# Tunnel current between a normal metal and a superconductor, and its thermally activated subgap limit

A normal metal (N), a thin insulator (I) and a superconductor (S) form an NIS junction. The derivation below gives its current–voltage relation, first in general, then at zero temperature, then for bias voltages inside the gap. The last case yields a closed formula with upper and lower bounds.

## Premises and conventions

1. Electrons cross the barrier one at a time, to lowest order in the tunnelling amplitude $t$. Fermi's golden rule gives the rates. Spin and energy are conserved.
2. Each electrode is in equilibrium at the common temperature $T$.
3. The average of $|t|^2$ and the normal-state densities of states per spin, $\nu_N$ and $\nu_S$, are constant over the energies that contribute.
4. The superconductor follows BCS theory with one real gap $\Delta>0$, taken at the temperature considered, and without lifetime broadening.
5. Energies $E$ are measured from the chemical potential $\mu_S$ of the superconductor. The elementary charge is $e>0$, and $\mu_N-\mu_S=eV$. Thus $V$ is the electric potential of S relative to N. Positive $I$ is conventional current through the barrier from S to N, which means electrons moving from N to S.

The Fermi function is $f(E)=1/(e^{E/k_BT}+1)$. States in N are occupied with probability $f(E-eV)$.

## Step 1: rates for single-electron transfer

Let $\xi_q$ be the normal-state energy of state $q$ in S. BCS theory gives the quasiparticle energy and the weights

$$\varepsilon_q=\sqrt{\xi_q^2+\Delta^2},\qquad u_q^2=\frac12\left(1+\frac{\xi_q}{\varepsilon_q}\right),\qquad v_q^2=\frac12\left(1-\frac{\xi_q}{\varepsilon_q}\right).$$

The operator that adds an electron to S is

$$d^\dagger_{q\uparrow}=u_q\gamma^\dagger_{q\uparrow}+v_q\gamma_{-q\downarrow},$$

where $\gamma^\dagger$ creates a quasiparticle. An electron of energy $E$ coming from N can therefore enter in two ways:

- It creates a quasiparticle. Energy conservation requires $E=\varepsilon_q$, the weight is $u_q^2$, and the final state must be empty, with probability $1-f(\varepsilon_q)=1-f(E)$.
- It removes a quasiparticle and joins the condensate, whose pairs have zero energy relative to $\mu_S$. Energy conservation requires $E+\varepsilon_q=0$, the weight is $v_q^2$, and the quasiparticle must be present, with probability $f(\varepsilon_q)=1-f(-\varepsilon_q)=1-f(E)$.

Both channels carry the same factor $1-f(E)$. For the reverse transfer, from S to N, the same weights appear with the factor $f(E)$. The net occupation factor is

$$f(E-eV)[1-f(E)]-[1-f(E-eV)]f(E)=f(E-eV)-f(E).$$

## Step 2: density of states of the superconductor

The weights sum to the spectral density per spin

$$A(E)=\nu_S\int d\xi\,\left[u^2\,\delta(E-\varepsilon)+v^2\,\delta(E+\varepsilon)\right].$$

Since $\varepsilon\ge\Delta$, this vanishes for $|E|<\Delta$. For $E>\Delta$ the first delta function selects $\xi=\pm\sqrt{E^2-\Delta^2}$. At each of these points

$$\left|\frac{d\xi}{d\varepsilon}\right|=\frac{\varepsilon}{|\xi|}=\frac{E}{\sqrt{E^2-\Delta^2}},$$

and the two weights add to $u^2(\xi)+u^2(-\xi)=1$. For $E<-\Delta$ the second delta function gives the same result with $v^2(\xi)+v^2(-\xi)=1$. Hence $A(E)=\nu_S N_S(E)$ with

$$N_S(E)=\begin{cases}\dfrac{|E|}{\sqrt{E^2-\Delta^2}}, & |E|>\Delta,\\ 0, & |E|<\Delta.\end{cases}$$

## Step 3: current and normal resistance

The golden rule supplies the prefactor $2\pi|t|^2/\hbar$. The sum over states in N supplies $\nu_N\int dE$, and the two spins supply a factor of two. Multiplication by the charge $e$ gives

$$I=\frac{4\pi e|t|^2\nu_N\nu_S}{\hbar}\int_{-\infty}^{\infty}N_S(E)\,[f(E-eV)-f(E)]\,dE.$$

To identify the prefactor, set $\Delta=0$, so that $N_S=1$. The integral of $f(E-a)-f(E)$ vanishes at $a=0$, and its derivative with respect to $a$ is $\int[-f'(E-a)]\,dE=1$. It therefore equals $a$, here $eV$. The current is then $V/R$, with

$$\frac1R=\frac{4\pi e^2|t|^2\nu_N\nu_S}{\hbar}.$$

In terms of this normal-state resistance,

$$I=\frac{1}{eR}\int_{-\infty}^{\infty}N_S(E)\,[f(E-eV)-f(E)]\,dE. \tag{1}$$

## Step 4: zero temperature

At $T=0$ and $V>0$, the difference of Fermi functions equals 1 for $0<E<eV$ and 0 elsewhere. No current flows for $eV\le\Delta$. For $eV>\Delta$,

$$I=\frac{1}{eR}\int_\Delta^{eV}\frac{E\,dE}{\sqrt{E^2-\Delta^2}}=\frac{\sqrt{(eV)^2-\Delta^2}}{eR}, \tag{2}$$

because $\sqrt{E^2-\Delta^2}$ is an antiderivative of the integrand and vanishes at $E=\Delta$.

## Step 5: folding the two energy branches together

At finite temperature, replace $E$ by $-E$ in the negative-energy part of (1). With $f(-x)=1-f(x)$,

$$f(-E-eV)-f(-E)=f(E)-f(E+eV).$$

Adding the positive-energy part cancels $f(E)$:

$$I=\frac{1}{eR}\int_\Delta^\infty\frac{E}{\sqrt{E^2-\Delta^2}}\,[f(E-eV)-f(E+eV)]\,dE. \tag{3}$$

This form shows that $I(-V)=-I(V)$, so it suffices to treat $V>0$.

## Step 6: Fermi factors inside the gap

Introduce the dimensionless quantities

$$x=\frac{E}{k_BT},\qquad z=\frac{\Delta}{k_BT},\qquad w=\frac{eV}{k_BT}.$$

Putting the two Fermi functions over a common denominator gives

$$f(E-eV)-f(E+eV)=\frac{2\sinh w\;e^{-x}}{\left(1+e^{-(x-w)}\right)\left(1+e^{-(x+w)}\right)}. \tag{4}$$

Let $0<eV<\Delta$. In (3) we have $x\ge z$, so each bracket in the denominator lies between 1 and $1+\delta$, where

$$\delta=e^{-(\Delta-eV)/k_BT}.$$

The current therefore satisfies

$$\frac{1}{(1+\delta)^2}\,\frac{2\sinh w}{eR}\,J\;\le\; I\;\le\;\frac{2\sinh w}{eR}\,J,\qquad J=\int_\Delta^\infty\frac{E\,e^{-E/k_BT}}{\sqrt{E^2-\Delta^2}}\,dE. \tag{5}$$

When $k_BT\ll\Delta-eV$, $\delta$ tends to zero and the two bounds merge.

## Step 7: the thermal integral

Substitute $E=\Delta+k_BT\,s^2$ with $s\ge0$. Then

$$dE=2k_BT\,s\,ds,\qquad E^2-\Delta^2=k_BT\,s^2\,(2\Delta+k_BT\,s^2).$$

The factor $s$ from $dE$ cancels the square-root singularity at the gap edge:

$$J=\sqrt{2\Delta k_BT}\;e^{-z}\int_0^\infty e^{-s^2}\,\frac{1+s^2/z}{\sqrt{1+s^2/(2z)}}\,ds.$$

Write $y=s^2/z\ge0$. The fraction in the integrand obeys

$$1\le\frac{1+y}{\sqrt{1+y/2}}\le1+\frac{3y}{4}.$$

The left inequality follows from $(1+y)^2\ge1+y/2$. The right one follows from

$$\left(1+\frac{3y}{4}\right)^2\left(1+\frac y2\right)-(1+y)^2=\frac{5y^2}{16}+\frac{9y^3}{32}\ge0.$$

With $\int_0^\infty e^{-s^2}ds=\sqrt\pi/2$ and $\int_0^\infty s^2e^{-s^2}ds=\sqrt\pi/4$,

$$J_0\le J\le J_0\left(1+\frac{3}{8z}\right),\qquad J_0=\sqrt{\frac{\pi\Delta k_BT}{2}}\;e^{-\Delta/k_BT}. \tag{6}$$

## Step 8: the subgap law

Replacing $J$ in (5) by $J_0$ defines

$$I_{\rm sub}=\frac{1}{eR}\sqrt{2\pi\Delta k_BT}\;e^{-\Delta/k_BT}\,\sinh\frac{eV}{k_BT}. \tag{7}$$

Together, (5) and (6) enclose the current:

$$\frac{I_{\rm sub}}{(1+\delta)^2}\le I\le I_{\rm sub}\left(1+\frac{3k_BT}{8\Delta}\right),\qquad 0<eV<\Delta. \tag{8}$$

For $k_BT\ll\Delta-eV$ both outer factors tend to 1, so $I\to I_{\rm sub}$ in relative terms.

If also $eV\gg k_BT$, then $\sinh w\to e^w/2$ and the current becomes proportional to $e^{-(\Delta-eV)/k_BT}$. The activation energy is the distance from the chemical potential of N to the upper gap edge. From (7), the local voltage change per decade of current is

$$S=\frac{dV}{d\log_{10}I_{\rm sub}}=\ln 10\;\frac{k_BT}{e}\tanh\frac{eV}{k_BT}. \tag{9}$$

## Step 9: zero-bias conductance

Because $I(0)=0$, the zero-bias conductance is $G(0)=\lim_{V\to0}I/V$. In this limit $\sinh(eV/k_BT)/V\to e/k_BT$. With $G_N=1/R$, law (7) gives

$$\frac{G(0)}{G_N}\simeq\sqrt{\frac{2\pi\Delta}{k_BT}}\;e^{-\Delta/k_BT},\qquad k_BT\ll\Delta. \tag{10}$$

Dividing (8) by $V$ and taking the same limit bounds the ratio of $G(0)/G_N$ to the right-hand side of (10). It lies between $(1+e^{-z})^{-2}$ and $1+3/(8z)$.

## Numerical illustration: a planar Al/AlOx/Pb junction

Take a model junction with normal-state aluminium, an aluminium-oxide barrier and superconducting lead at $T=$ 1.5 K. The gap is an assumed parameter, $\Delta=$ 1.35 meV, and so is the normal resistance, $R=$ 100 Ω. The bias is $V=$ 0.5 mV.

The thermal energy is $k_BT=$ 0.129 meV. This gives $z=$ 10.4, $w=$ 3.87 and $(\Delta-eV)/k_BT=$ 6.58, so that $\delta=$ 0.00139. The formulas then yield:

| Quantity | Value |
|---|---|
| Normal-state current $V/R$ | 5.00 µA |
| Subgap current from (7) | 7.29 nA |
| Current from numerical integration of (1) | 7.54 nA |
| Voltage per decade from (9) | 0.297 mV |
| $G(0)/G_N$ from (10) | 2.36 × 10⁻⁴ |
| Zero-bias resistance $1/G(0)$ from (10) | 4.24 × 10⁵ Ω |

For the numerical integration, the substitution $|E|=\sqrt{\xi^2+\Delta^2}$ on each branch turns $N_S\,d|E|$ into $d\xi$ and removes the singularity.

The bounds (8) are 7.273 nA and 7.555 nA, and the integrated current lies between them. Formula (7) is lower than the integrated current by 3.3 percent. At this bias the model junction carries a fraction 0.00151 of its normal-state current.

Well inside the gap the subgap law (7) nearly coincides with the integrated current, but near the gap edge it begins to overshoot, and beyond the edge it keeps rising steeply while the integrated current bends over below the normal-state line $V/R$. The three currents are plotted against the bias $V$ on a logarithmic scale, with $T=$ 1.5 K, $\Delta=$ 1.35 meV and $R=$ 100 Ω held fixed.

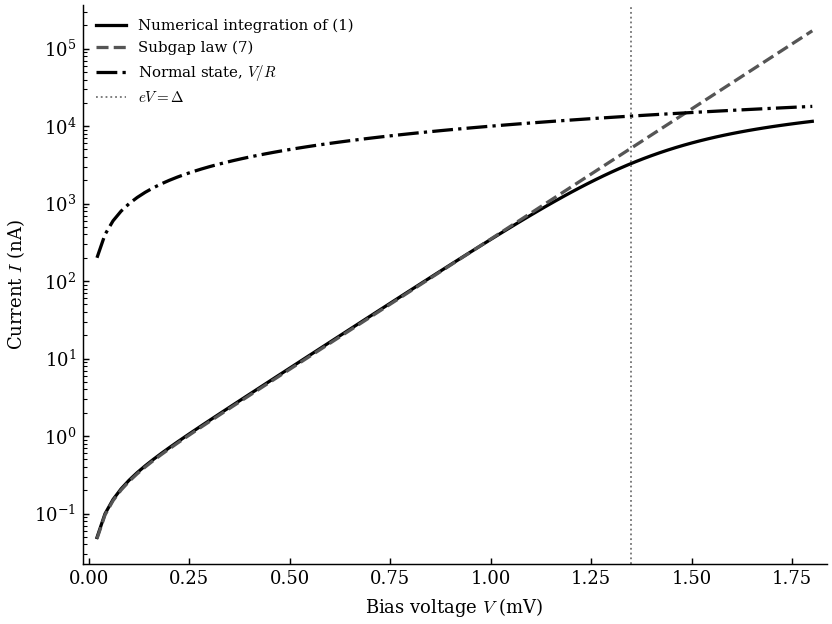

